# Vessel volumes from a molecular leak

Two closed vessels hold the same thin ideal gas and are joined by a small hole in a thin wall. Molecules pass through the hole without colliding, and the vessel walls, each kept at a fixed temperature, thermalise the gas and neither absorb nor release it on balance. The curves are calculated from free-molecular effusion for this model. The cold vessel is at 300 K; the hot temperature, the molecular mass and the size of the hole are withheld.

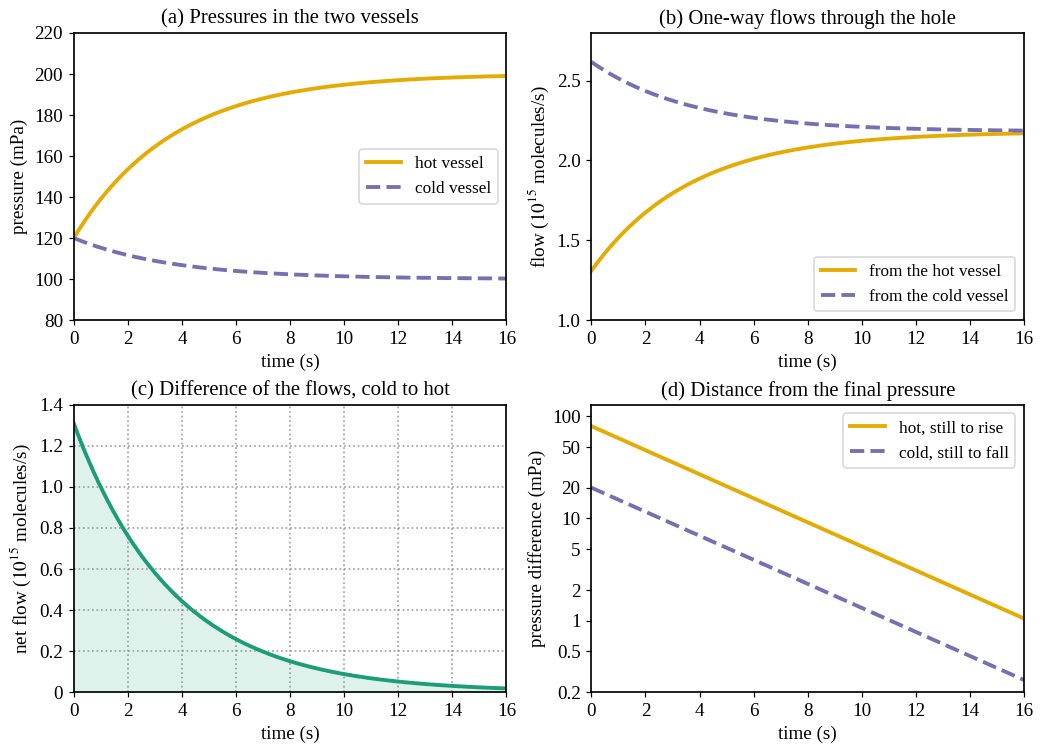

## Exercise

Estimate the volume of each vessel. Then decide how far an error in your reading of panel (c) affects the ratio of the two volumes.

## Solution

**Hot temperature.** The one-way flow through a hole of area $A$ is $Ap/\sqrt{2\pi mkT}$, with pressure $p$, molecular mass $m$, Boltzmann constant $k$ and temperature $T$. At time zero the pressures in (a) coincide, so the flows in (b) differ only through $T$. With subscripts c and h for cold and hot,

$$\sqrt{\frac{T_h}{T_c}}=\frac{2.6}{1.3}=2,\qquad T_h=4\times300\ \text{K}=1200\ \text{K}.$$

**Molecules transferred.** The shaded area in (c) is a number of molecules. One full grid rectangle represents

$$2\ \text{s}\times0.2\times10^{15}\ \text{s}^{-1}=4\times10^{14}.$$

Combining the partly filled rectangles gives about 12 in all, hence $\Delta N\approx4.8\times10^{15}$ by 16 s.

**Volumes.** At fixed temperature and volume, each vessel obeys $V=kT\,\Delta N/|\Delta p|$. Over the same 16 s, panel (a) shows a fall of about 20 mPa on the cold side and a rise of about 79 mPa on the hot side:

$$V_c\approx\frac{(1.381\times10^{-23})(300)(4.8\times10^{15})}{0.020}\ \text{m}^3\approx1.0\times10^{-3}\ \text{m}^3,$$

$$V_h\approx\frac{(1.381\times10^{-23})(1200)(4.8\times10^{15})}{0.079}\ \text{m}^3\approx1.0\times10^{-3}\ \text{m}^3.$$

Each vessel holds about **1 litre**.

**Effect of the area reading.** A miscount by half a rectangle shifts both volumes by about 4%, in the same direction. Their ratio is untouched, because $\Delta N$ cancels:

$$\frac{V_h}{V_c}=\frac{T_h/T_c}{|\Delta p_h|/|\Delta p_c|}.$$

Panel (d) supplies the denominator directly. The lines are parallel on a logarithmic scale, so the two distances keep a constant ratio, $80/20=4$ at the left edge. This equals the temperature ratio, and the volumes are therefore equal. The unequal pressure changes come entirely from temperature: the same number of molecules produces four times the pressure change in the hot vessel.